# Ion energy spectrum of a planar isothermal gadolinium plasma

## Problem

A gadolinium plasma, heated as a source of 6.7 nm light, fills the half-space $x<0$ at time $t=0$. For $t>0$ it expands along $+x$ into vacuum. The model is one-dimensional, and all ions carry the same fixed charge $Ze$.

| Quantity | Value | Status |
|---|---|---|
| Electron temperature, as energy $kT_e$ | 100 eV | given, constant in space and time |
| Ion mass $M$ | 157.25 amu | given |
| Expansion time $t$ | 2 ns | given |
| Threshold energy $E_*$ | 10000 eV | given |
| Ion charge number $Z$ | 18 | assumed |
| Initial ion density $n_0$ | 10¹⁸ cm⁻³ | assumed |

Find, at time $t$:

1. the profiles of ion density and velocity;
2. the number of ions per unit area and unit energy, $dN/dE$, and its value at $E_*$;
3. the number per unit area above $E_*$, and the share of the ion energy that these ions carry;
4. the median and mean ion energies;
5. the heat per unit area and time that keeps $T_e$ constant;
6. whether quasineutrality is consistent for ions up to $E_*$.

**Conventions.** $e>0$ is the elementary charge. $n$ and $v$ are ion density and velocity, $n_e$ is electron density and $\phi$ is the electric potential, with $\phi=0$ in the undisturbed plasma. $E$ is the kinetic energy of one ion, not an electric field. $N$ counts ions per unit area of the initial surface, and only those in the rarefaction, the region already set in motion.

**Premises.** Ions are cold and start at rest. Electrons are isothermal and their inertia is neglected. The plasma is quasineutral, $n_e=Zn$. There is no buffer gas, recombination or further ionization.

## Solution

### 1. Profiles

Force balance on the massless electrons:

$$
0=e n_e\frac{\partial\phi}{\partial x}-kT_e\frac{\partial n_e}{\partial x}
\quad\Rightarrow\quad
e\phi=kT_e\ln\frac{n}{n_0}.
$$

The ions feel the force $-Ze\,\partial\phi/\partial x$. Define

$$
E_0=ZkT_e,\qquad c_s=\sqrt{E_0/M}.
$$

Continuity and momentum then read

$$
\frac{\partial n}{\partial t}+\frac{\partial(nv)}{\partial x}=0,
\qquad
\frac{\partial v}{\partial t}+v\frac{\partial v}{\partial x}=-c_s^2\frac{\partial\ln n}{\partial x}.
$$

Neither these equations nor the initial step contains a length. Seek $n$ and $v$ as functions of $\xi=x/t$. With a prime for $d/d\xi$,

$$
(v-\xi)\frac{n'}{n}=-v',\qquad (v-\xi)v'=-c_s^2\frac{n'}{n}.
$$

Multiply the second equation by $(v-\xi)$ and insert the first:

$$
\left[(v-\xi)^2-c_s^2\right]v'=0.
$$

Where the velocity varies, $v=\xi\pm c_s$. The solution must join the plasma at rest.

- Upper sign: $v=0$ at $\xi=-c_s$. The edge of the rarefaction moves into the plasma.
- Lower sign: $v=0$ at $\xi=+c_s$. Plasma at rest with density $n_0$ would then fill part of the initial vacuum, which violates ion conservation.

Take the upper sign. Then $n'/n=-1/c_s$, and $n=n_0$ at the edge gives

$$
v=c_s+\frac{x}{t},\qquad
n=n_0\exp\left(-1-\frac{x}{c_st}\right)=n_0e^{-v/c_s},\qquad x\ge-c_st.
$$

**Numbers.**

- $E_0=ZkT_e$ = 18 × 100 eV = 1800 eV
- $c_s=\sqrt{E_0/M}$ = 3.32 × 10⁴ m/s
- $c_st$ = 66.5 µm

The length $c_st$ is both the depth reached by the rarefaction edge and the scale length $n/|\partial n/\partial x|$ of the density.

### 2. Spectrum

At fixed $t$ the velocity rises linearly with $x$, so each $v\ge0$ belongs to one position, and $dx=t\,dv$. Hence

$$
dN=n\,dx=n_0t\,e^{-v/c_s}\,dv .
$$

With $E=Mv^2/2$ one has $dE=Mv\,dv$ and $Mv=\sqrt{2ME}$. Therefore

$$
\frac{dN}{dE}=\frac{n_0t}{\sqrt{2ME}}\,e^{-v/c_s}.
$$

Now $M=E_0/c_s^2$ gives $\sqrt{2ME}=\sqrt{2EE_0}/c_s$ and $v/c_s=\sqrt{2E/E_0}$:

$$
\boxed{\frac{dN}{dE}=\frac{n_0c_st}{\sqrt{2EE_0}}\exp\left(-\sqrt{\frac{2E}{E_0}}\right)}
$$

**Units.** $n_0c_st$ is a number per area and $\sqrt{2EE_0}$ is an energy. The result is a number per area and energy.

**At the threshold.** Let $u=v/c_s=\sqrt{2E/E_0}$, with value $u_*$ at $E_*$.

- $u_*$ = 3.33
- $\sqrt{2E_*E_0}$ = 6000 eV
- $n_0c_st$ = 6.65 × 10¹⁵ cm⁻²
- $dN/dE$ at $E_*$ = 3.95 × 10¹⁰ cm⁻² eV⁻¹

Three further points of the spectrum:

| $u$ | $E$ | $E$ (eV) | $dN/dE$ (cm⁻² eV⁻¹) |
|---|---|---|---|
| 1 | $E_0/2$ | 900 | 1.36 × 10¹² |
| 2 | $2E_0$ | 3600 | 2.50 × 10¹¹ |
| 3 | $9E_0/2$ | 8100 | 6.13 × 10¹⁰ |

At fixed $E$ the spectrum grows in proportion to $t$, because the rarefaction takes in new plasma at the rate $n_0c_s$ per unit area. Its shape in $E$ does not change.

Step 2, the spectrum, is plotted as $dN/dE$ against $E$ at 1, 2 and 4 ns, with $kT_e$ = 100 eV, $Z$ = 18 and $n_0$ = 10¹⁸ cm⁻³ held fixed. On the logarithmic vertical axis the three curves are the same curve shifted upward as $t$ grows. Each falls steeply at low $E$ and more gently towards and beyond the threshold $E_*$.

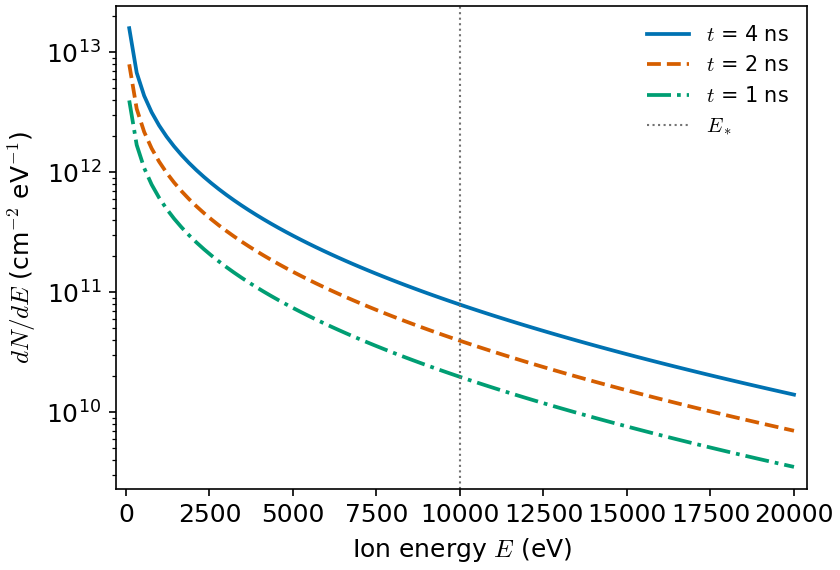

### 3. Ions above the threshold

In terms of $u$, $dN=n_0c_st\,e^{-u}du$. Integrate from $u$ to infinity:

$$
N(>E)=n_0c_st\,\exp\left(-\sqrt{\frac{2E}{E_0}}\right).
$$

At $E=0$ this is $n_0c_st$, the number of ions that initially occupied the layer $-c_st<x<0$. The rarefaction conserves ions. The factor $E^{-1/2}$ in the spectrum diverges at $E\to0$, but its integral is finite.

**Check by following one ion.** An ion initially at depth $c_st_0$ is at rest until the edge reaches it at $t_0$. In the rarefaction $\partial\ln n/\partial x=-1/(c_st)$, so

$$
\frac{dv}{dt}=\frac{c_s}{t}\quad\Rightarrow\quad v=c_s\ln\frac{t}{t_0}.
$$

Ions faster than $v$ are those with $t_0<t\,e^{-v/c_s}$. They come from a surface layer of thickness $c_st\,e^{-v/c_s}$ and density $n_0$. Their number per area is $n_0c_st\,e^{-v/c_s}$, in agreement with the integral.

**Energy share.** One ion has energy $E=E_0u^2/2$. The ion energy per unit area above $E$ is

$$
W(>E)=n_0c_stE_0\int_u^\infty\frac{s^2}{2}e^{-s}ds
=n_0c_stE_0\left(1+u+\frac{u^2}{2}\right)e^{-u}.
$$

Setting $u=0$ gives the total $W=n_0c_stE_0$. The share above the threshold is therefore $(1+u_*+u_*^2/2)e^{-u_*}$.

**Numbers for $E>E_*$.**

- Number fraction $e^{-u_*}$ = 0.0357
- Number per area = 2.37 × 10¹⁴ cm⁻²
- Energy share = 0.353
- Thickness of the initial layer that supplies these ions = 2.37 µm

The energy share exceeds the number fraction by the factor $1+u_*+u_*^2/2$ = 9.89.

### 4. Median and mean energies

The median follows from $e^{-u}=1/2$:

$$
E_{\rm med}=\frac{(\ln2)^2}{2}E_0 .
$$

The mean is the total energy divided by the total number:

$$
\langle E\rangle=\frac{n_0c_stE_0}{n_0c_st}=E_0 .
$$

- $E_{\rm med}$ = 432 eV
- $\langle E\rangle$ = 1800 eV

Both refer to ions in the rarefaction. They do not depend on $n_0$ or $t$.

### 5. Heat needed for constant temperature

Take a column of plasma from a deep plane at rest to the vacuum side. Its electron number is fixed, and so is $T_e$; the thermal energy of its electrons is constant. Massless electrons have no drift energy, and the quasineutral model drops the field energy. No work is done at the deep plane, where $v=0$, or far out in the vacuum, where $n_ekT_ev\to0$. The supplied heat thus equals the gain in ion energy:

$$
q=\frac{dW}{dt}=n_0c_sE_0 .
$$

- $W=n_0c_stE_0$ = 1.92 J cm⁻²
- $q$ = 9.58 × 10⁸ W cm⁻²

This is the heat spent on expansion. Radiated power and the energy of ionization are outside this balance.

### 6. Consistency of quasineutrality

Quasineutrality presumes that the local Debye length $\lambda_D$ is small compared with the scale length $c_st$. In the undisturbed plasma

$$
\lambda_{D0}=\sqrt{\frac{\varepsilon_0kT_e}{Zn_0e^2}} .
$$

Follow an ion that starts to move at $t_0$. At a later time $t'$ its velocity is $c_s\ln(t'/t_0)$, so the density around it is $n=n_0t_0/t'$. Since $\lambda_D\propto n^{-1/2}$,

$$
\frac{\lambda_D(t')}{c_st'}=\frac{\lambda_{D0}}{c_s\sqrt{t_0t'}} .
$$

The ratio falls with time and is largest at $t'=t_0$, where it is $\lambda_{D0}/(c_st_0)$. For an ion that reaches $E_*$ at time $t$, the starting depth is $c_st_0=c_st\,e^{-u_*}$.

- $\lambda_{D0}$ = 17.5 nm
- $c_st_0$ = 2.37 µm
- Largest ratio = 0.00739

The ratio stays below 1/100 along the whole path of this ion. Slower ions start deeper, with larger $t_0$, so their ratios are smaller still. The premise is consistent up to $E_*$. As $E\to\infty$, $t_0\to0$ and the largest ratio grows without bound, so the condition fails in the far tail.

## Answer

For the assumed $Z$ and $n_0$, the model gives 2.37 × 10¹⁴ ions per cm² above 10000 eV at 2 ns. They are a fraction 0.0357 of the moving ions and carry a fraction 0.353 of the ion energy. The spectral density at the threshold is 3.95 × 10¹⁰ cm⁻² eV⁻¹.